\section*{Why does an equilibrium fraction $f_I$ set phosphorus diffusion during nitridation?}

I am working through a buried phosphorus layer in silicon that is annealed at 1100~$^\circ$C while its surface is thermally nitrided. My model of the nitridation raises the vacancy concentration and lowers the interstitial concentration. For the phosphorus diffusivity $D$, relative to its value $D^*$ in an inert anneal at the same temperature, my notes give
\begin{equation}
\frac{D}{D^*}=f_I\,\frac{C_I}{C_I^*}+(1-f_I)\,\frac{C_V}{C_V^*},
\label{eq:claim}
\end{equation}
where $f_I$ is the share of equilibrium diffusion carried by interstitials. But nitridation changes both defect populations, so it should change that share as well. Why is the equilibrium share the right weight, and which assumptions does the formula need?

\section*{Answer}

The equilibrium share is the right weight because each channel's contribution to $D$ is proportional to the concentration of its own defect. Nitridation rescales the two contributions separately, and $f_I$ records how large they were before the rescaling. The share during nitridation is indeed different, and it follows from the same formula. Here is the derivation.

\subsection*{Premises}

An asterisk marks point-defect equilibrium at the anneal temperature under intrinsic conditions. $X$ stands for $I$ (self-interstitial) or $V$ (vacancy), and $C_X$ counts the free defects of that kind in all charge states.

\begin{enumerate}
\item Substitutional phosphorus, of concentration $C_s$, is a singly ionised donor and is immobile. Phosphorus moves as pairs $PI$ and $PV$, and by no other route.
\item Pairing is in local equilibrium, and so is the exchange of electrons with the bands. All species form ideal dilute solutions and the carriers are nondegenerate, so the law of mass action and the Einstein relation apply.
\item Pairs are dilute: their concentration is small compared with $C_s$, both in equilibrium and during nitridation.
\item Conditions are intrinsic: $C_s\ll n_i$, where $n_i$ is the intrinsic carrier density at the anneal temperature. The charge on pairs and free defects is left out of the neutrality balance.
\item $C_I$ and $C_V$ are uniform across the phosphorus profile. They may change with time.
\end{enumerate}

\subsection*{Step 1: the flux of one kind of pair}

A pair of charge $j$ (in units of the elementary charge) forms by
\begin{equation}
P^+ + X^0 + (1-j)\,e^- \rightleftharpoons (PX)^j .
\end{equation}
Mass action gives its concentration,
\begin{equation}
C_{PX,j}=k_{X,j}\,C_s\,C_{X^0}\left(\frac{n}{n_i}\right)^{1-j},
\label{eq:pair}
\end{equation}
where $n$ is the electron density and $k_{X,j}$ depends on temperature alone.

Let $\psi$ be the electrostatic potential times the elementary charge, divided by $k_BT$. For nondegenerate electrons $n\propto e^{\psi}$, so $\partial\psi/\partial x=\partial\ln n/\partial x$. With pair diffusivity $d_{X,j}$, diffusion and drift together give
\begin{equation}
J_{X,j}=-d_{X,j}\left(\frac{\partial C_{PX,j}}{\partial x}+j\,C_{PX,j}\frac{\partial \psi}{\partial x}\right).
\end{equation}
Insert \eqref{eq:pair} with $C_{X^0}$ uniform. The gradient of the pair concentration contributes $(1-j)\,\partial\ln n/\partial x$ and the drift contributes $j\,\partial\ln n/\partial x$. The charge $j$ cancels from the sum:
\begin{equation}
J_{X,j}=-d_{X,j}\,C_{PX,j}\left(\frac{\partial\ln C_s}{\partial x}+\frac{\partial\ln n}{\partial x}\right).
\label{eq:fluxj}
\end{equation}

\subsection*{Step 2: what intrinsic conditions do}

The hole density is $n_i^2/n$, so neutrality reads $n-n_i^2/n=C_s$. Its positive root is
\begin{equation}
n=\frac{C_s}{2}+\sqrt{\frac{C_s^2}{4}+n_i^2}.
\end{equation}
Differentiating its logarithm gives
\begin{equation}
\frac{\partial\ln n}{\partial x}
=\frac{1}{\sqrt{C_s^2+4n_i^2}}\,\frac{\partial C_s}{\partial x}
=\frac{C_s}{\sqrt{C_s^2+4n_i^2}}\,\frac{\partial\ln C_s}{\partial x}.
\end{equation}
The second term in \eqref{eq:fluxj} is therefore at most $C_s/(2n_i)$ times the first. In the limit $C_s/n_i\to0$ it drops out, and $n/n_i\to1$.

With $n=n_i$, the neutral fraction of each free defect, $\phi_X=C_{X^0}/C_X$, depends on temperature alone. A uniform $C_X$ then means a uniform $C_{X^0}$, as Step 1 required. Summing \eqref{eq:pair} and \eqref{eq:fluxj} over $j$ gives
\begin{equation}
C_{PX}=K_X C_X C_s,\qquad
J_X=-d_X K_X C_X\,\frac{\partial C_s}{\partial x},
\label{eq:sums}
\end{equation}
with
\begin{equation}
K_X=\phi_X\sum_j k_{X,j},\qquad
d_X=\frac{\sum_j k_{X,j}d_{X,j}}{\sum_j k_{X,j}} .
\end{equation}
Both coefficients depend on temperature alone. This is how the intrinsic premise enters: the same $K_X$ and $d_X$ hold in the inert and in the nitrided sample.

\subsection*{Step 3: the diffusivity of all phosphorus}

The total phosphorus concentration is
\begin{equation}
C=C_s+C_{PI}+C_{PV}=C_s(1+r),\qquad r=K_IC_I+K_VC_V .
\label{eq:total}
\end{equation}
Pairing and dissociation conserve phosphorus, so $C$ obeys $\partial C/\partial t=-\partial J/\partial x$ with $J=J_I+J_V$. Since $r$ is uniform, $\partial C_s/\partial x=(1+r)^{-1}\,\partial C/\partial x$. Hence $J=-D\,\partial C/\partial x$ with
\begin{equation}
D=\frac{d_IK_IC_I+d_VK_VC_V}{1+r}.
\label{eq:D}
\end{equation}

Premise 5 matters here. If $C_I$ varied in space, the gradient of $C_{PI}=K_IC_IC_s$ would add the flux $-d_IK_IC_s\,\partial C_I/\partial x$. That term can be nonzero where $\partial C/\partial x=0$, so a diffusivity multiplying $\partial C/\partial x$ would not describe the whole flux.

\subsection*{Step 4: divide by the equilibrium value}

In equilibrium $C_X=C_X^*$ and $r=r^*$, so
\begin{equation}
D^*=\frac{d_IK_IC_I^*+d_VK_VC_V^*}{1+r^*}.
\label{eq:Dstar}
\end{equation}
The interstitial share of this diffusivity is
\begin{equation}
f_I=\frac{d_IK_IC_I^*}{d_IK_IC_I^*+d_VK_VC_V^*},
\label{eq:f}
\end{equation}
and the vacancy share is $1-f_I$, because premise 1 admits no third route.

Now write $C_X=C_X^*\,(C_X/C_X^*)$ in the numerator of \eqref{eq:D} and divide by \eqref{eq:Dstar}. By \eqref{eq:f},
\begin{equation}
\frac{D}{D^*}=\frac{1+r^*}{1+r}\left[f_I\,\frac{C_I}{C_I^*}+(1-f_I)\,\frac{C_V}{C_V^*}\right].
\label{eq:full}
\end{equation}
This holds for any pair fraction within the other premises. The prefactor differs from one by
\begin{equation}
\left|\frac{1+r^*}{1+r}-1\right|=\frac{|r^*-r|}{1+r}\le\max(r,r^*),
\label{eq:bound}
\end{equation}
since $r$ and $r^*$ are positive. By \eqref{eq:total}, $r$ is the ratio of paired to substitutional phosphorus. Premise 3 makes it small in both states, the prefactor goes to one, and \eqref{eq:full} becomes your equation \eqref{eq:claim}.

\subsection*{Your question about the changing share}

During nitridation the interstitial share of the diffusivity is the first term of \eqref{eq:claim} divided by the sum:
\begin{equation}
f_I'=\frac{f_I\,C_I/C_I^*}{f_I\,C_I/C_I^*+(1-f_I)\,C_V/C_V^*}.
\label{eq:newshare}
\end{equation}
So the share does change. Using $f_I'$ as the weight in \eqref{eq:claim} would count the change in defect concentrations twice.

\subsection*{When vacancy injection slows the dopant}

The derivation so far leaves $C_I$ and $C_V$ independent. Add one further premise: interstitials and vacancies recombine fast enough to be in local equilibrium with each other. Mass action then gives $C_IC_V=C_I^*C_V^*$. With $v=C_V/C_V^*$,
\begin{equation}
\frac{D}{D^*}=\frac{f_I}{v}+(1-f_I)\,v .
\label{eq:v}
\end{equation}
Subtracting one and factorising, for $f_I<1$,
\begin{equation}
\frac{D}{D^*}-1=\frac{1-f_I}{v}\,(v-1)\left(v-\frac{f_I}{1-f_I}\right).
\end{equation}
For a vacancy supersaturation, $v>1$, diffusion is retarded when $v<f_I/(1-f_I)$ and enhanced when $v$ exceeds that value. Retardation thus requires $f_I>1/2$. Setting the derivative of \eqref{eq:v} to zero puts the minimum at $v=\sqrt{f_I/(1-f_I)}$, where $D/D^*=2\sqrt{f_I(1-f_I)}$.

\subsection*{From diffusivity to layer width}

Let the buried layer have dose $Q=\int C\,dx$, mean position $\bar x$ and variance $\sigma^2$. Suppose it lies deep enough that $C$ and its gradient vanish at both ends of the integration range. Since $D$ is uniform, integrating $x\,\partial^2C/\partial x^2$ by parts gives zero, so $\bar x$ stays fixed. Integrating twice by parts for the variance gives
\begin{equation}
\frac{d\sigma^2}{dt}=\frac{D}{Q}\int (x-\bar x)^2\,\frac{\partial^2C}{\partial x^2}\,dx=2D .
\end{equation}
For constant defect concentrations, $\sigma^2=\sigma_0^2+2Dt$. The ratio of the variance increases in the nitrided and inert samples after equal times is therefore $D/D^*$.

\subsection*{Numerical illustration: phosphorus in silicon, nitrided at 1100~$^\circ$C}

The model parameters are assumed, so the results belong to the model:
\begin{itemize}
\item interstitial share $f_I=0.95$ (assumed);
\item vacancy supersaturation $C_V/C_V^*=3$ (assumed), constant during the anneal;
\item inert diffusivity $D^*=10$~nm$^2$/s (assumed);
\item equilibrium pair ratio $r^*=0.001$ (assumed).
\end{itemize}
The layer starts with $\sigma_0=50$~nm and is annealed for 1800~s. The intrinsic limit and recombination equilibrium are taken to hold, so $C_I/C_I^*=0.333$. Equation \eqref{eq:claim} gives
\begin{equation}
\frac{D}{D^*}=0.317+0.150=0.467,
\end{equation}
where the first term is the interstitial contribution and the second the vacancy contribution.

Diffusion is retarded, as it must be, because the supersaturation lies between 1 and $f_I/(1-f_I)=19$. The interstitial share falls from 0.95 to $f_I'=0.679$ by \eqref{eq:newshare}. As for the dilute-pair premise, $r\le r^*\,C_V/C_V^*$ here, so by \eqref{eq:bound} the prefactor left out differs from one by at most 0.3 percent.

The total $D/D^*$ is lowest where the interstitial and vacancy contributions cross, at $C_V/C_V^*=4.36$. The figure shows all three against the vacancy supersaturation, with $f_I=0.95$ held fixed and recombination equilibrium assumed. To the right of the crossing vacancies carry the larger share, yet diffusion remains slower than in the inert anneal until the total returns to one at $C_V/C_V^*=19$.

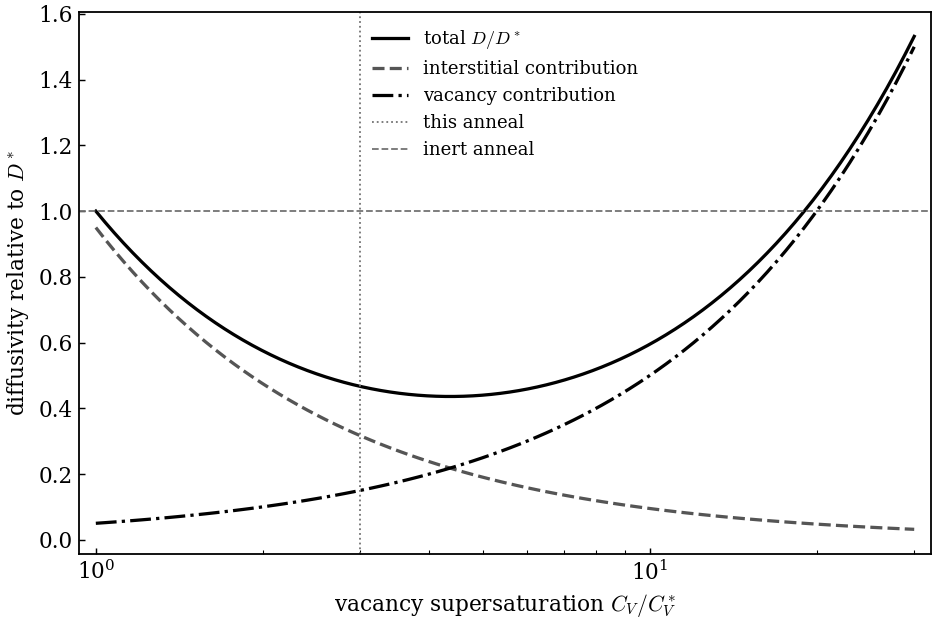

The diffusivity under nitridation is 4.67~nm$^2$/s. The layer widens to $\sigma=139$~nm, against 196~nm in the inert anneal.